# Line-end pullback from four cells

A line end prints short of its drawn position when two losses add up: blur carries exposure out through the sides of the line and out past its end. A model with four cells contains both losses and gives the retreat in closed form. Cover the text below each **Predict** prompt until you have an answer.

## Premises and conventions

All lengths are at wafer scale. The drawn line is clear, with transmission $m=1$, for $x\ge 0$ and $-w/2\le y\le w/2$. Elsewhere $m=0$. Its end is at $x=0$, and its other end is infinitely far away. Positive $x$ therefore means depth inside the drawn line.

The exposure is the transmission blurred by a normalised Gaussian with standard deviation $s$ along each axis:

$$E(x,y)=\iint m(x',y')\,\frac{1}{2\pi s^2}\exp\!\left[-\frac12\,\frac{(x-x')^2+(y-y')^2}{s^2}\right]dx'\,dy'.$$

The line prints where $E\ge 1/2$. The retreat $d$ is the depth of the printed tip below the drawn end.

A dark line in a clear field has transmission $1-m$ and exposure $1-E$, because the Gaussian has unit weight. Its contour at $1/2$ is the same curve, so the result covers both polarities.

The numerical case is a model ArF dry line with $w$ = 60 nm and an assumed blur $s$ = 42 nm. The optics and the resist enter this model through $s$ and the threshold.

## Step 1: one loss is not enough

**Predict:** Let the line be infinitely wide, so that a straight edge at $x=0$ remains. Where does the contour $E=1/2$ lie?

At $x=0$ the Gaussian is centred on the edge. By symmetry, half its weight falls on the clear side, so $E=1/2$ there. The contour lies on the drawn edge and $d=0$.

A retreat at this threshold therefore needs the second loss, the one through the sides. The smallest product model must ask two yes-or-no questions about each source point.

## Step 2: build the four cells

Stand on the axis of the line, at $y=0$ and depth $x$. Sort every source point in the plane by two questions:

1. Is it inside the strip $-w/2\le y'\le w/2$?
2. Is it on the line's side of the end, $x'\ge 0$?

Let $A$ be the Gaussian weight that answers yes to the first question, and $P$ the weight that answers yes to the second. The Gaussian is a product of a function of $x'$ and a function of $y'$, so the joint weights are products:

| | line's side of the end | beyond the end |
|---|---|---|
| inside the strip | $AP$ | $A(1-P)$ |
| outside the strip | $(1-A)P$ | $(1-A)(1-P)$ |

**Predict:** Which cells contribute to the exposure?

The mask is clear where both answers are yes. As a matrix product,

$$E=\begin{pmatrix}A&1-A\end{pmatrix}\begin{pmatrix}1&0\\0&0\end{pmatrix}\begin{pmatrix}P\\1-P\end{pmatrix}=AP.$$

The four weights sum to 1. At threshold, the one clear cell therefore holds as much weight as the three dark cells together.

## Step 3: solve the cell model

Setting $AP=1/2$ gives

$$P=\frac{1/2}{A}.$$

**Predict:** For which values of $A$ can a finite depth satisfy this equation?

At finite depth some Gaussian weight lies beyond the end, so $P<1$. The equation then requires $A>1/2$. If $A\le 1/2$, then $AP<A\le 1/2$ at every finite depth, and no point on the axis prints.

There is a useful way to read the same equation. The exposure lost past the end is $A(1-P)=A-AP$. At the tip this equals $A-1/2$. The sides take their share first, and the end may take what remains above the threshold.

## Step 4: put the Gaussian into the cells

The two weights are one-dimensional integrals. For the strip,

$$A=\int_{-w/2}^{w/2}\frac{e^{-(y'/s)^2/2}}{s\sqrt{2\pi}}\,dy'=\operatorname{erf}\!\left(\frac{w/2}{s\sqrt2}\right).$$

For the end, substitute $t=(x'-x)/s$:

$$P=\int_{-x/s}^{\infty}\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt=\Phi\!\left(\frac{x}{s}\right),\qquad \Phi(z)=\frac12\left[1+\operatorname{erf}\!\left(\frac{z}{\sqrt2}\right)\right].$$

Here $\Phi$ is the normal cumulative function. Write the tip depth as $d=sq$. The cell equation becomes

$$\boxed{\;d=sq,\qquad \Phi(q)=\frac{1/2}{\operatorname{erf}\!\left((w/2)/(s\sqrt2)\right)}\;}$$

**Predict:** Can you isolate $q$ with an inverse error function?

Insert the definition of $\Phi$ and double both sides. This gives $1+\operatorname{erf}(q/\sqrt2)=1/A$, and hence

$$q=\sqrt2\,\operatorname{erf}^{-1}\!\left(\frac1A-1\right),\qquad \frac12<A<1.$$

For finite $w$ the strip misses some weight, so $A<1$. The argument of the inverse function is then positive, and so is $q$: the end retreats.

## Step 5: numbers for the narrow line

**Predict:** Will the retreat be smaller or larger than the drawn width of 60 nm?

The strip weight is $A$ = 0.5249. The part left for the end to take is $A-1/2$ = 0.0249. The required end weight is $P=(1/2)/A$ = 0.9525, which gives $q$ = 1.669 and

$d$ = 70.1 nm.

The retreat is larger than the drawn width. At the printed tip the four cells hold these weights:

| | line's side of the end | beyond the end |
|---|---|---|
| inside the strip | 0.500 | 0.0249 |
| outside the strip | 0.452 | 0.0226 |

The upper right cell is the loss past the end, and it equals $A-1/2$. To make this loss so small, the observation point must move a long way into the line.

## Step 6: compare with the full image

The cell model was read on the axis. The general statement concerns the whole printed figure, so the points with $y\ne0$ must be checked too. Carrying out both integrals at a general point gives

$$E(x,y)=L(y)\,\Phi\!\left(\frac{x}{s}\right),$$

$$L(y)=\frac12\left[\operatorname{erf}\!\left(\frac{w/2-y}{s\sqrt2}\right)+\operatorname{erf}\!\left(\frac{w/2+y}{s\sqrt2}\right)\right].$$

**Predict:** At which $y$ does the printed figure reach closest to the drawn end?

Differentiate the lateral factor:

$$L'(y)=-\frac{2}{s\sqrt{2\pi}}\exp\!\left(-\frac12\,\frac{y^2+w^2/4}{s^2}\right)\sinh\!\left(\frac12\,\frac{wy}{s^2}\right).$$

This is negative for $y>0$ and positive for $y<0$. Thus $L$ has its maximum at $y=0$, where $L(0)=A$. A point off the axis needs $\Phi(x/s)\ge (1/2)/L(y)$, which is a stricter demand than the one on the axis. The tip therefore lies on the axis, at the depth found from the four cells.

The same maximum settles the vanishing condition. If $A\le1/2$, then $E(x,y)<L(y)\le A\le1/2$ at every finite point, and the whole line is absent. If $A>1/2$, the axis prints from depth $sq$ onward.

The next table compares the cell product with a direct numerical evaluation of the double integral on the axis:

| Depth $x/s$ | Four cells, $AP$ | Double integral |
|---|---|---|
| 0 | 0.26247 | 0.26247 |
| 1 | 0.44166 | 0.44166 |
| 1.669 | 0.50000 | 0.50000 |
| 3 | 0.52424 | 0.52424 |

The agreement follows from the construction: the four cells group the source points of the double integral without changing their weights.

## Step 7: find the vanishing width

**Predict:** With $s$ fixed, how do you find the width at which the line disappears?

Set $A=1/2$ and solve for the width:

$$w_c=s\sqrt8\,\operatorname{erf}^{-1}\!\left(\frac12\right).$$

For the assumed blur, $w_c$ = 56.66 nm. The drawn line exceeds this width by 3.34 nm. As $w$ approaches $w_c$ from above, $(1/2)/A$ approaches 1 and $q$ grows without bound.

To find the sensitivity to width, differentiate $A\,\Phi(q)=1/2$ at fixed $s$. With the normal density $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$, the strip weight obeys $dA/dw=\varphi(h)/s$ with $h=(w/2)/s$. Therefore

$$\Phi(q)\,\frac{\varphi(h)}{s}+A\,\varphi(q)\,\frac{dq}{dw}=0.$$

Using $\Phi(q)=(1/2)/A$ and $d=sq$,

$$\frac{dd}{dw}=-\frac12\,\frac{\varphi(h)}{A^2\varphi(q)}.$$

**Predict:** What does the minus sign say about a narrower line?

Its end retreats further. At $w$ = 60 nm, the retreat grows at a rate of 5.66 nm per nanometre of narrowing. The closed form gives these retreats for other widths at the same blur:

| $w$ (nm) | $A$ | $d$ (nm) |
|---|---|---|
| 58 | 0.5101 | 86.4 |
| 60 | 0.5249 | 70.1 |
| 80 | 0.6591 | 29.5 |
| 120 | 0.8469 | 9.60 |

## Step 8: turn the retreat into a correction

**Predict:** How far must the drawn end be extended to put the printed tip at $x=0$?

Move the drawn end outward to $x=-D$. The blur is the same at every position, so the axial exposure becomes

$$E(x,0)=A\,\Phi\!\left(\frac{x+D}{s}\right).$$

At the target $x=0$ the condition is $A\,\Phi(D/s)=1/2$. This is the equation already solved, so $D=sq$. The narrow line needs an extension of 70.1 nm.

The required extension $D$ is compared with the drawn width $w$ itself as $w$ varies, with the blur fixed at $s$ = 42 nm. To the left of the crossing the extension exceeds the width, and it climbs steeply towards the vanishing width $w_c$ = 56.66 nm, just outside the plotted range. To the right it falls well below the width.

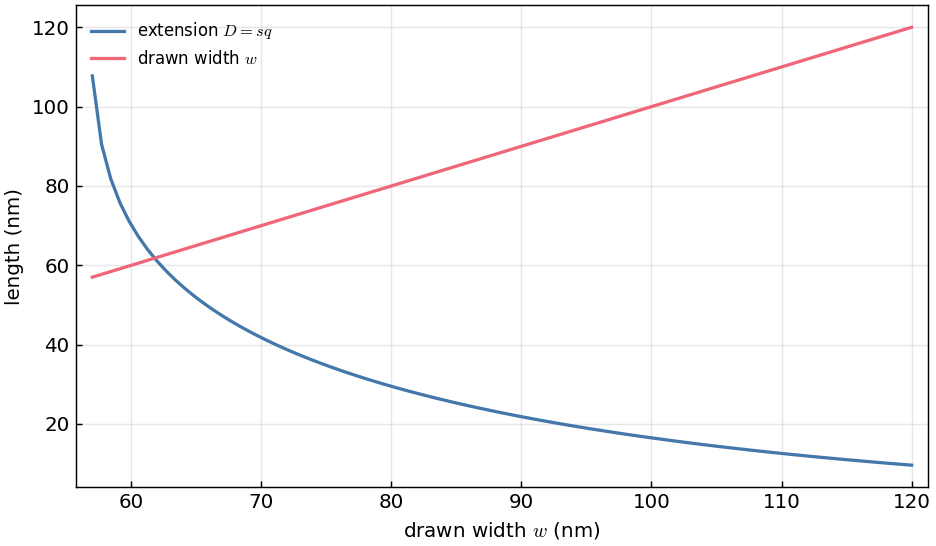

**Predict:** Does an extension rescue a line with $A\le1/2$?

It does not. For every finite $D$ the exposure stays below $A$, and hence below the threshold. Extending the line reduces the loss past its end but leaves the loss through its sides unchanged. With $s$ and the threshold fixed, such a line must first be widened beyond $w_c$; its end can then be placed with $D=sq$.